# The Thomas–Reiche–Kuhn sum rule in TDHF and the static Bethe–Salpeter equation

**1. On the premises.** Atomic units are used. $N$ electrons doubly occupy $N/2$ real orbitals. The indices $i,j$ label occupied orbitals, $a,b$ virtual ones, and $p,q,s,t$ any orbital. The occupied orbitals decay fast enough for the integrals below to converge. The projector $\rho=\sum_i|i\rangle\langle i|$ is the density matrix of one spin, so $\mathrm{Tr}\,\rho=N/2$. With $Q=\sum_a|a\rangle\langle a|$, a complete basis means $\rho+Q=1$.

The orbitals $\phi_p$ are eigenfunctions, with energies $\varepsilon_p$, of

$$F=-\tfrac12\nabla^2+u(\mathbf r)+\Sigma,\qquad \Sigma(\mathbf r,\mathbf r')=-W_\Sigma(\mathbf r,\mathbf r')\,\rho(\mathbf r,\mathbf r').\tag{1}$$

Here $u$ collects the local potentials: external, Hartree and, if present, a static Coulomb-hole or Kohn–Sham term. The interaction $W_\Sigma$ is real, symmetric and independent of frequency. The choice $W_\Sigma=v=1/|\mathbf r-\mathbf r'|$ gives Hartree–Fock exchange, a screened $W_\Sigma$ gives static screened exchange, and $W_\Sigma=0$ gives a local mean field. Self-consistency means that the $\rho$ in $\Sigma$ is built from the eigenfunctions of $F$ itself.

Singlet excitations solve the static Bethe–Salpeter equation (BSE),

$$\begin{pmatrix}A&B\\B&A\end{pmatrix}\begin{pmatrix}X_n\\Y_n\end{pmatrix}=\Omega_n\begin{pmatrix}X_n\\-Y_n\end{pmatrix},\qquad X_n^TX_n-Y_n^TY_n=1,\tag{2}$$

$$\begin{aligned}A_{ia,jb}&=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+2(ia|v|jb)-(ij|W|ab),\\B_{ia,jb}&=2(ia|v|jb)-(ib|W|ja),\end{aligned}\tag{3}$$

where $(pq|W|st)=\iint\phi_p(\mathbf r)\phi_q(\mathbf r)\,W(\mathbf r,\mathbf r')\,\phi_s(\mathbf r')\phi_t(\mathbf r')$ and $\iint$ runs over $\mathbf r$ and $\mathbf r'$. The kernel interaction $W$ is also real, symmetric and static, but it is kept distinct from $W_\Sigma$. Time-dependent Hartree–Fock (TDHF) is the case $W=W_\Sigma=v$.

**2. On the factors of two.** A singlet pair combines two spin channels with amplitude $1/\sqrt2$ each, so its transition density is $\sqrt2\sum_{ia}(X_n+Y_n)_{ia}\phi_i\phi_a$. Define $d_{ia}=\sqrt2\,z_{ia}$, with $z_{ia}=\langle i|z|a\rangle$. The oscillator strength along $z$ and the first moment are

$$f_n=2\Omega_n|d\cdot(X_n+Y_n)|^2,\qquad S=\sum_n\Omega_n|d\cdot(X_n+Y_n)|^2,\tag{4}$$

with the sum over positive $\Omega_n$. The Thomas–Reiche–Kuhn rule is the statement $S=N/2$, or $\sum_nf_n=N$.

**3. On why $A-B$ appears.** Take a finite set of pairs $ia$ on which $A+B$ and $M=A-B$ are positive definite. Put $U_n=X_n+Y_n$ and $V_n=X_n-Y_n$. Adding and subtracting the two rows of (2) gives

$$(A+B)U_n=\Omega_nV_n,\qquad MV_n=\Omega_nU_n,$$

and the normalisation becomes $U_n\cdot V_n=1$. The matrix $M^{1/2}(A+B)M^{1/2}$ is symmetric and positive definite. It therefore has a complete orthonormal set of eigenvectors $t_n$ with positive eigenvalues $\Omega_n^2$. Substitution shows that

$$U_n=\Omega_n^{-1/2}M^{1/2}t_n,\qquad V_n=\Omega_n^{1/2}M^{-1/2}t_n$$

satisfy both equations and the normalisation. The weight $\Omega_n$ in (4) removes the two factors $\Omega_n^{-1/2}$:

$$\sum_n\Omega_nU_nU_n^T=M^{1/2}\Big(\sum_nt_nt_n^T\Big)M^{1/2}=M.$$

Contracting with $d$ on both sides gives

$$S=d^T(A-B)\,d.\tag{5}$$

This step uses neither self-consistency nor completeness of the orbitals. For a complete basis, $S$ means the limit of (5) as the set of pairs is enlarged.

The Hartree term $2(ia|v|jb)$ enters $A$ and $B$ equally and drops out. What remains is $S=S_{\rm gap}+S_{\rm ker}$, with

$$S_{\rm gap}=2\sum_{ia}(\varepsilon_a-\varepsilon_i)z_{ia}^2,\qquad S_{\rm ker}=-2\sum_{ia,jb}z_{ia}z_{jb}\big[(ij|W|ab)-(ib|W|ja)\big].$$

**4. On why the orbital energies alone give too much.** Expand $[z,[F,z]]=2zFz-z^2F-Fz^2$ and insert the complete set of eigenfunctions:

$$\langle i|[z,[F,z]]|i\rangle=2\sum_p(\varepsilon_p-\varepsilon_i)z_{ip}^2.$$

In the sum over $i$, the terms with occupied $p=j$ cancel in pairs, because they change sign when $i$ and $j$ are exchanged. Hence

$$S_{\rm gap}=\mathrm{Tr}\,\rho\,[z,[F,z]].\tag{6}$$

The three parts of $F$ contribute as follows.

- The kinetic energy gives $[-\tfrac12\nabla^2,z]=-\partial_z$ and $[z,-\partial_z]=1$, so its share is $\mathrm{Tr}\,\rho=N/2$.
- The local potential commutes with $z$ and gives nothing.
- The commutator $[\Sigma,z]$ has the kernel $(z'-z)\Sigma(\mathbf r,\mathbf r')$. The second commutator multiplies this by $z-z'$, which gives $+(z-z')^2W_\Sigma\,\rho(\mathbf r,\mathbf r')$.

Taking the trace with $\rho$,

$$\mathrm{Tr}\,\rho\,[z,[F,z]]=\frac N2+K[W_\Sigma],\qquad K[W]=\iint W(\mathbf r,\mathbf r')\,(z-z')^2\rho(\mathbf r,\mathbf r')^2.\tag{7}$$

For a positive interaction, $K$ is positive. Independent transitions between Hartree–Fock levels therefore exceed the sum rule. Equation (7) holds for any $\rho$ from which $\Sigma$ is built, whereas (6) requires $F$ to be diagonal in the orbitals.

**5. On how the kernel finds the same integral.** Collect the dipole elements into one function,

$$g(\mathbf r,\mathbf r')=\sum_{ia}\phi_i(\mathbf r)\,z_{ia}\,\phi_a(\mathbf r'),$$

which is the kernel of the operator $\rho zQ$. Write $g^T(\mathbf r,\mathbf r')=g(\mathbf r',\mathbf r)$. In $(ij|W|ab)$ both occupied orbitals sit at $\mathbf r$, so its contraction with $z_{ia}z_{jb}$ is $\iint Wg^2$. In $(ib|W|ja)$ the second pair has its arguments interchanged, so its contraction is $\iint Wgg^T$. The symmetry of $W$ gives $\iint Wg^2=\iint W(g^T)^2$, which completes a square:

$$S_{\rm ker}=-2\iint W\,(g^2-gg^T)=-\iint W\,(g-g^T)^2.$$

Completeness now eliminates the virtual orbitals:

$$\rho zQ-Qz\rho=\rho z(1-\rho)-(1-\rho)z\rho=[\rho,z].$$

Thus $g-g^T=(z'-z)\,\rho(\mathbf r,\mathbf r')$, and

$$S_{\rm ker}=-K[W].\tag{8}$$

No orbital energy was used in this step.

**6. On the result and its conditions.** Equations (5) to (8) combine to

$$\boxed{\;\sum_n\Omega_n|d\cdot(X_n+Y_n)|^2=d^T(A-B)\,d=\frac N2+K[W_\Sigma]-K[W]\;}\tag{9}$$

For $W=W_\Sigma$ the kernel cancels the double commutator of $z$ with the non-local self-energy, and $S=N/2$. The same argument applies along $x$ and $y$. It covers three cases:

- TDHF, with $W=W_\Sigma=v$;
- the BSE on self-consistent static screened exchange, with the same $W$ in both places, whatever its form;
- the random-phase approximation (RPA) on a local mean field, with $W=W_\Sigma=0$.

Since $K$ is linear in the interaction, a mismatch leaves the defect $K[W_\Sigma-W]$.

Completeness entered in (6) and in (8), both times acting on the functions $z\phi_i$. A truncated set of the orbitals therefore gives the same $S$ if it spans all the $z\phi_i$.

**7. On dropping $B$.** The Tamm–Dancoff approximation (TDA) solves $AX_n=\Omega_nX_n$ with orthonormal $X_n$ and $Y_n=0$. The spectral decomposition of $A$ gives $S_{\rm TDA}=d^TAd$, so that

$$S_{\rm TDA}-S=d^TBd=4\iint g(\mathbf r,\mathbf r)\,v\,g(\mathbf r',\mathbf r')-2\iint W\,gg^T.\tag{10}$$

The Hartree term no longer drops out. Its contribution is positive for any non-zero $g(\mathbf r,\mathbf r)$, because $v$ has the positive Fourier transform $4\pi/k^2$. For $W=0$ the TDA then exceeds the sum rule. For $W=W_\Sigma\neq0$ it violates the rule unless the two terms in (10) are equal.

**8. On shifting the energies while keeping the orbitals.** In $G_0W_0$-BSE on a local reference, the orbitals are eigenfunctions of a Hamiltonian $F_0$ with a local potential, and $A$ contains the shifted energies $\varepsilon_p=\varepsilon_p^0+\delta_p$. By (6) and (7) applied to $F_0$, the $\varepsilon_p^0$ contribute $N/2$. Equation (8) is unchanged. Therefore

$$S=\frac N2+D-K[W],\qquad D=2\sum_{ia}(\delta_a-\delta_i)z_{ia}^2.\tag{11}$$

This holds whatever the origin of the shifts, including a frequency-dependent self-energy. The rule now requires $D=K[W]$, a condition that the quasiparticle equation for the individual $\delta_p$ does not impose.

The defect can be identified for static one-shot energies $\varepsilon_p=\langle p|F|p\rangle$, with $F$ built from the reference $\rho$ and $W_\Sigma=W$. Split $F$ into its diagonal part and a remainder $F_{\rm off}$ in the reference orbitals. Equation (6) applies to the diagonal part and (7) to the whole, so

$$D-K[W]=-\mathrm{Tr}\,\rho\,[z,[F_{\rm off},z]].\tag{12}$$

Using the same $W$ twice thus leaves a defect made of the discarded off-diagonal elements. Self-consistency sets these elements to zero.

**9. On the size of the terms in a jellium model of Na₈.** Take $N$ = 8 electrons and a uniform positive sphere with an assumed Wigner–Seitz radius $r_s$ = 4 bohr. Its radius is $R=r_sN^{1/3}$ = 8 bohr. The potential energy of an electron is $-N(3-r^2/R^2)/(2R)$ inside and $-N/r$ outside; $u$ is this plus the Hartree potential.

The reference $F_0$ is an isotropic oscillator with an assumed length $\ell$ = 4.5 bohr and filled 1s and 1p shells. Its level spacing is $\omega=\ell^{-2}$, or 1.34 eV. The interaction is $W=\lambda v$, either bare ($\lambda=1$) or screened with an assumed $\lambda$ = 0.5. All numbers below belong to this model.

With lengths in units of $\ell$ and $E=\pi^{-3/2}e^{-(r^2+r'^2)/2}$, the oscillator orbitals give

$$\rho=E\,(1+2\,\mathbf r\cdot\mathbf r'),\qquad g=E\,(2z'\,\mathbf r\cdot\mathbf r'-z).$$

Integrating $\rho^2$ over $(\mathbf r+\mathbf r')/2$ at fixed $s=|\mathbf r-\mathbf r'|$ yields

$$P(s)=\tfrac14(2\pi)^{-3/2}e^{-s^2/2}\,(31-10s^2+s^4).$$

The angular average replaces $(z-z')^2$ by $s^2/3$, so in atomic units

$$K=\lambda\ell\int_0^\infty4\pi s^2\,\frac s3\,P(s)\,ds=\frac52\sqrt{\frac2\pi}\,\lambda\ell.$$

The operator $z$ connects adjacent oscillator shells, and 1s→1p is blocked by occupation. Hence $g$ splits into a 1p→2s part $g_2=Ez(2r'^2/3-1)$ and a 1p→1d part $g_1=g-g_2$, with squared norms $1/3$ and $5/3$ respectively. The normalised functions $\hat g_1,\hat g_2$ form a two-pair basis that contains the whole dipole vector,

$$d=\ell\,\big(\sqrt{10/3},\ \sqrt{2/3}\big),\qquad \omega\,d^Td=4=\frac N2.$$

The quadratic form (5) in this basis therefore equals that of the complete basis. The individual $\Omega_n$ and $f_n$ are those of the two-pair problem.

The integrals needed in (3) are listed in eV. The last two rows are multiplied by $\lambda$ when used.

| Integral | Form in the pair basis | 11 | 12 | 22 |
|---|---|---|---|---|
| Hartree | $\iint\hat g_\alpha(\mathbf r,\mathbf r)\,v\,\hat g_\beta(\mathbf r',\mathbf r')$ | 1.47 | 0.390 | 0.235 |
| $W$ term of $A$ | $\iint v\,\hat g_\alpha\hat g_\beta$ | 3.62 | 0.270 | 3.32 |
| $W$ term of $B$ | $\iint v\,\hat g_\alpha\hat g_\beta^T$ | 0.509 | 0.390 | 0.235 |

The static one-shot energies $\langle p|F|p\rangle$ give the following gaps, and with them $D$.

| $\lambda$ | 1p→1d (eV) | 1p→2s (eV) | $D$ (a.u.) | $K$ (a.u.) | $N+2(D-K)$ |
|---|---|---|---|---|---|
| 0.5 | 2.67 | 3.15 | 4.184 | 4.488 | 7.39 |
| 1 | 4.54 | 5.11 | 9.794 | 8.976 | 9.64 |

For both values of $\lambda$, $K$ exceeds $N/2$. Without the shifts, (11) would make $d^T(A-B)d$ negative, and $A-B$ would not be positive definite.

Solving (2) and evaluating (4) gives the spectra below. The RPA rows use the reference gap $\omega$ and $W=0$. In every row the matrices $A\pm B$, or $A$ in the TDA, are positive definite.

| Scheme | $\Omega_1$ (eV) | $\Omega_2$ (eV) | $f_1$ | $f_2$ | $\sum f_n$ |
|---|---|---|---|---|---|
| RPA | 1.57 | 3.21 | 0.16 | 7.84 | 8.00 |
| RPA with TDA | 1.59 | 4.52 | 0.18 | 26.37 | 26.55 |
| One-shot BSE, $\lambda$ = 0.5 | 1.72 | 2.85 | 0.07 | 7.33 | 7.39 |
| One-shot BSE, $\lambda=1$ | 2.08 | 3.16 | 0.11 | 9.52 | 9.64 |
| One-shot TDA, $\lambda=1$ | 2.11 | 4.02 | 0.24 | 23.46 | 23.70 |

The RPA moves both excitations above $\omega$ and keeps the total strength at $N$, as (9) requires. Both TDA sums exceed $2N$. The one-shot BSE sums agree with (11), falling below $N$ for the screened interaction and above $N$ for the bare one, so the defect has no fixed sign.

The one-shot BSE sum rises linearly with $\lambda$ and crosses $N$ only at $\lambda$ = 0.64, where $D$ happens to equal $K$. The figure shows this total strength for $N$ = 8, $r_s$ = 4 bohr and $\ell$ = 4.5 bohr, together with the sums from the same one-shot gaps without the kernel and in the TDA. The kernel cancels most of the steep rise that the gaps alone produce, whereas the TDA sum stays far above $N$ over the whole range.

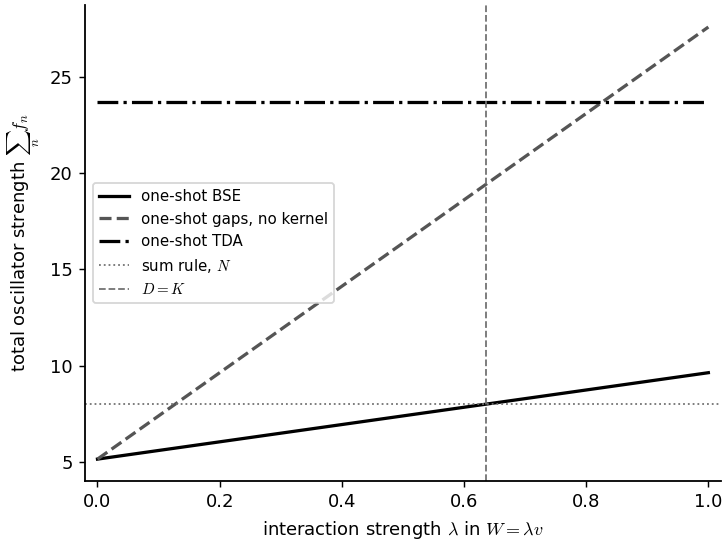

Because $F$ is spherically symmetric and $z^2$ changes the shell index by at most two, the defect (12) comes from the elements $F_{1s,2s}$ and $F_{1p,2p}$. With self-consistent orbitals these vanish, and (9) gives $\sum_nf_n$ = 8 in a complete basis for either $\lambda$.